**Scale length of the symmetric double-gate transistor: bounds, limits and the error of the parabolic profile**

**1. Premises and conventions**

A semiconductor film of thickness t_s and permittivity ε_s lies between two insulator layers, each of thickness t_i and permittivity ε_i. A metal gate covers the outer face of each insulator. The coordinate x runs from source to drain, 0 < x < L, and y runs across the stack, with y = 0 in the middle of the film. The abbreviations are

p = t_s/2, H = p + t_i, σ = ε_s/ε_i.

The interfaces lie at y = ±p and the gates at y = ±H. The premises are these.

(a) The device is uniform along its width, so the potential φ depends on x and y.
(b) The transistor is below threshold, and its mobile charge is neglected. The fixed charge, including any interface charge, does not depend on x between the end planes x = 0 and x = L.
(c) The permittivities are constant within each layer, and each gate is an equipotential along the whole length L.
(d) The potential on the two end planes is prescribed across the film and both insulators.

Let v(y) be the solution of the one-dimensional Poisson problem with the same fixed charge and the same gate potentials. Write φ(x,y) = v(y) + u(x,y). The charge and the gate potentials are already accounted for by v. The remainder u therefore obeys Laplace's equation in each layer,

∂²u/∂x² + ∂²u/∂y² = 0, (1)

vanishes at y = ±H, and is continuous at y = ±p together with ε ∂u/∂y. The function u carries the influence of source and drain, and its decay along x defines the scale length.

**2. Modes across the stack**

Consider the eigenvalue problem

−(ε Y′)′ = k² ε Y, Y(±H) = 0, (2)

with Y and εY′ continuous at the interfaces. Multiplying by Y and integrating by parts gives k² ∫εY² dy = ∫εY′² dy. The right side is positive, because Y′ = 0 everywhere would force Y = 0. Hence k² > 0, and k is taken positive.

By Sturm–Liouville theory the eigenvalues are simple and the eigenfunctions Y_n are complete. Define the amplitude A_n(x) = ∫ε Y_n u dy, with Y_n normalised by ∫εY_n² dy = 1. Equation (1) and two integrations by parts give

A_n″ = −∫Y_n (ε ∂u/∂y)_y dy = −∫(ε Y_n′)′ u dy = k_n² A_n,

where the subscript y denotes the derivative across the stack. The boundary terms vanish at the gates and cancel at the interfaces. Each amplitude is therefore a combination of exp(k_n x) and exp(−k_n x). The smallest eigenvalue k₁ belongs to the slowest decay. The scale length Λ is defined by

Λ = π/k₁, (3)

so that the decay length of the slowest mode is Λ/π.

**3. The equation for Λ**

Since ε(y) is even and the eigenvalues are simple, each mode is either even or odd. An even mode has the form

Y = cos(ky) for 0 ≤ y ≤ p,
Y = B sin[k(H − y)] for p ≤ y ≤ H.

It satisfies (2) within each layer and vanishes at the gate. Continuity of Y and of εY′ at y = p requires

cos(kp) = B sin(kt_i),
ε_s sin(kp) = ε_i B cos(kt_i).

Division of the second condition by the first gives

tan(kp) tan(kt_i) = 1/σ. (4)

Consider the interval in which both angles kp and kt_i lie between 0 and π/2. It is 0 < k < K, where K is the smaller of π/t_s and π/(2t_i). There both tangents are positive and increasing, and their product rises from 0 without bound. Equation (4) therefore has exactly one root in this interval.

An odd mode has Y = sin(ky) in the film and B sin[k(H − y)] in the upper insulator. Its interface conditions are

sin(kp) = B sin(kt_i),
ε_s cos(kp) = −ε_i B cos(kt_i).

For 0 < k < K the first condition demands B > 0 and the second B < 0, so no odd mode lies in the interval. The root of (4) found above is thus the smallest eigenvalue of all, k₁. With (3) the scale length is determined by

tan(πt_s/(2Λ)) tan(πt_i/Λ) = ε_i/ε_s, (5)

taken on the branch where both angles are below π/2.

**4. Bounds**

The branch condition k₁ < K reads, in terms of Λ,

Λ > max(t_s, 2t_i). (6)

This holds for every ratio of permittivities. A high insulator permittivity therefore cannot bring Λ below twice the physical thickness of one insulator.

Closer bounds follow from the complementary angle. Put b = πt_i/Λ and δ = π/2 − πt_s/(2Λ). Both lie between 0 and π/2, and (5) becomes

tan δ = σ tan b. (7)

Take σ > 1 first. Then tan δ > tan b, so δ > b. For an upper bound, differentiate δ = arctan(σ tan b):

dδ/db = σ/(cos²b + σ² sin²b) = σ/[1 + (σ² − 1) sin²b].

For b > 0 this is smaller than σ. Since δ = 0 at b = 0, integration gives δ < σb. Multiplying b < δ < σb by 2Λ/π, and using 2Λδ/π = Λ − t_s and 2Λb/π = 2t_i, gives

t_s + 2t_i < Λ < t_s + 2σt_i for σ > 1. (8)

Equation (5) is unchanged when t_s and 2t_i are exchanged. The same exchange in (8) supplies a second upper bound,

Λ < 2t_i + σt_s for σ > 1. (9)

For σ < 1 every inequality in this argument is reversed, and so are those in (8) and (9).

**5. Two limits**

*Equal permittivities.* For σ = 1, equation (7) gives δ = b, that is, πt_s/(2Λ) + πt_i/Λ = π/2. Hence

Λ = t_s + 2t_i for ε_s = ε_i. (10)

The scale length is then the full distance between the gates, as it must be when no dielectric boundary divides the stack.

*Thin insulator.* Let t_i → 0 with t_s and σ fixed. Since Λ > t_s, the angle b is less than πt_i/t_s and tends to zero. Expansion of (7) gives δ = σb + O(b³). Multiplication by 2Λ/π yields

Λ = t_s + 2(ε_s/ε_i)t_i + O(t_i³). (11)

In this limit the insulator acts as an additional film thickness (ε_s/ε_i)t_i on each side. By (8), the linear expression in (11) exceeds Λ whenever σ > 1 and t_i > 0.

**6. The parabolic profile and Yan's length**

The parabolic approximation replaces the cosine in the film by

u(x,y) = u_s(x) + c(x)(t_s²/4 − y²),

where u_s is the value at the interfaces. It also takes the potential in the insulator to fall linearly to zero at the gate. Continuity of the normal displacement at y = t_s/2 then reads ε_s c t_s = ε_i u_s/t_i, so

c = u_s/(σt_s t_i).

The parabola has ∂²u/∂y² = −2c at every y. Imposing Laplace's equation at the interface, on the film side, gives u_s″ = 2c = u_s/λ_Y², with

λ_Y² = ε_s t_s t_i/(2ε_i) = σt_s t_i/2. (12)

This is Yan's decay length. The quantity to set beside it is Λ/π, and the quantity to set beside Λ is πλ_Y.

The two can be ordered without any expansion. For 0 < θ < π/2, tan θ > θ. Equation (4) then implies k₁² p t_i < 1/σ, which is

(Λ/π)² > λ_Y². (13)

Yan's value is therefore too small for all thicknesses and permittivities covered by the premises. In the thin-insulator limit the discrepancy becomes qualitative: πλ_Y tends to zero, while Λ tends to t_s.

**7. Expansion for small angles**

The product of the two tangents in (4) is 1/σ, so both angles can be small together only if σ is large. Conversely, (13) gives k₁² < 1/λ_Y², which tends to zero when σ → ∞ at fixed thicknesses. The small-angle expansion is therefore an expansion in 1/σ at fixed t_s and t_i.

From tan θ = θ + θ³/3 + 2θ⁵/15 + …, and with w = k₁²,

tan(k₁p) tan(k₁t_i)/(w p t_i) = 1 + Sw + Qw² + O(w³),

S = (p² + t_i²)/3,
Q = 2(p⁴ + t_i⁴)/15 + p²t_i²/9.

Because λ_Y² = σp t_i, equation (4) takes the form

1/w = λ_Y²(1 + Sw + Qw² + O(w³)). (14)

To lowest order w = 1/λ_Y². One iteration gives w = 1/λ_Y² − S/λ_Y⁴ + O(1/λ_Y⁶). Insertion in (14) yields

1/w = λ_Y² + S + (Q − S²)/λ_Y² + O(1/λ_Y⁴).

The combination in the third term is

Q − S² = (p⁴ − 5p²t_i² + t_i⁴)/45. (15)

With p = t_s/2 and 1/w = (Λ/π)², the result through the second term is

(Λ/π)² = ε_s t_s t_i/(2ε_i) + t_s²/12 + t_i²/3 + O(ε_i/ε_s). (16)

The first term is Yan's. The other two depend on the thicknesses alone and are both positive.

**8. Origin of the two corrections**

*The insulator term.* Suppose that ∂²u/∂x² is dropped in the insulator, while the film is treated in full. The potential is then linear in y between interface and gate, and the matching condition becomes

σkt_i tan(kp) = 1. (17)

Relative to (4), tan(kt_i) has been replaced by kt_i. The expansion of Section 7, with this replacement, gives

1/k² = λ_Y² + t_s²/12 + O(1/σ).

The term t_i²/3 has disappeared. It is thus the contribution of the lateral variation of the potential in the insulator, that is, of the lateral insulator field that the linear profile omits from Laplace's equation.

*The film term.* The parabola cannot satisfy Laplace's equation at every y, since its ∂²u/∂y² does not vary across the film while u does. Instead of imposing the equation at the interface, one may impose its average over the film. The average of the parabola is

ū = u_s + ct_s²/6,

and the averaged equation is ū″ = 2c. The square of the decay length is now

ū/(2c) = λ_Y² + t_s²/12. (18)

The film term of (16) is recovered. Its absence from (12) therefore comes from applying Laplace's equation at the interface. Imposing it at the centre, where u = u_s + ct_s²/4, gives λ_Y² + t_s²/8 instead, which overstates the film term by the factor 3/2. None of these three choices restores t_i²/3, because all of them keep the linear insulator profile.

The ratio of the insulator term to the film term is 4t_i²/t_s². The omitted lateral insulator field is the larger of the two corrections when t_i > t_s/2.

**9. Illustration: a silicon film between oxide layers**

Take t_s = 3 nm and t_i = 3 nm. The film is silicon, with the compiled static dielectric constant 11.7 at 300 K (Ioffe Institute). The insulator is a model of SiO₂ with an assumed relative permittivity of 4. The results below belong to this model. The permittivity ratio is σ = 2.92.

For t_s = t_i, equation (5) can be solved in closed form. With θ = πt_s/(2Λ), it reads tan θ tan 2θ = 1/σ. The double-angle formula turns this into

2 tan²θ/(1 − tan²θ) = 1/σ, so tan²θ = 1/(1 + 2σ),

and therefore

Λ = πt_s/[2 arctan(1/√(1 + 2σ))]. (19)

The angles are θ = 0.365 and 2θ = 0.730, both below π/2 as the branch requires. The scale length is Λ = 12.91 nm, and the decay length is Λ/π = 4.110 nm.

The bounds are respected. The general lower bound (6) is 6.00 nm, and the lower bound in (8) is 9.00 nm. The upper bounds are 20.55 nm from (8) and 14.78 nm from (9).

The terms of the expansion (16) are:

- Yan's term, ε_s t_s t_i/(2ε_i): 13.16 nm²
- film term, t_s²/12: 0.750 nm²
- insulator term, t_i²/3: 3.00 nm²
- sum: 16.91 nm²

The value of (Λ/π)² from (19) is 16.89 nm². The next term, from (15), is −0.0256 nm². It has the sign needed to lower the sum towards that value.

Expressed as scale lengths, the sum gives 12.92 nm, while Yan's term alone gives πλ_Y = 11.40 nm. Yan's value is low by 11.7 percent. Adding the film term raises it to 11.72 nm, so most of the shortfall is due to the missing lateral insulator field.

How does the error of Yan's length depend on the insulator thickness? The plot compares Λ from (5) with πλ_Y and with the scale length from the sum in (16) as t_i varies, at fixed t_s = 3 nm and σ = 2.92. Yan's curve lies below Λ throughout, dropping towards zero for thin insulators while Λ tends to t_s and falling further behind again for thick ones, whereas the sum stays close to Λ except at the thinnest insulators.

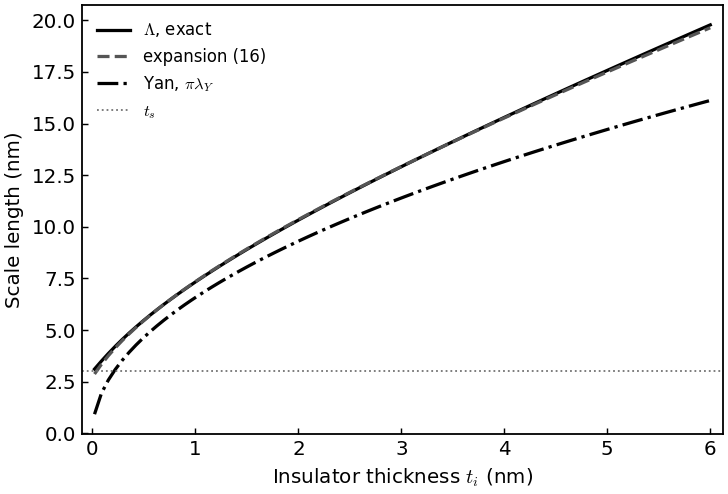

The effect on the channel follows from the amplitude of the slowest mode. With end values A₁(0) and A₁(L), the solution of A₁″ = k₁²A₁ is

A₁(x) = {A₁(0) sinh[k₁(L − x)] + A₁(L) sinh(k₁x)}/sinh(k₁L),

and its value at mid-channel is

A₁(L/2) = [A₁(0) + A₁(L)]/[2 cosh(πL/(2Λ))]. (20)

For L = 30 nm and equal end values, the amplitude at mid-channel is 5.20 percent of the end value. Replacing Λ/π by λ_Y gives 3.20 percent. In this model, Yan's length thus understates the mid-channel influence of source and drain in the slowest mode by a factor of 1.62.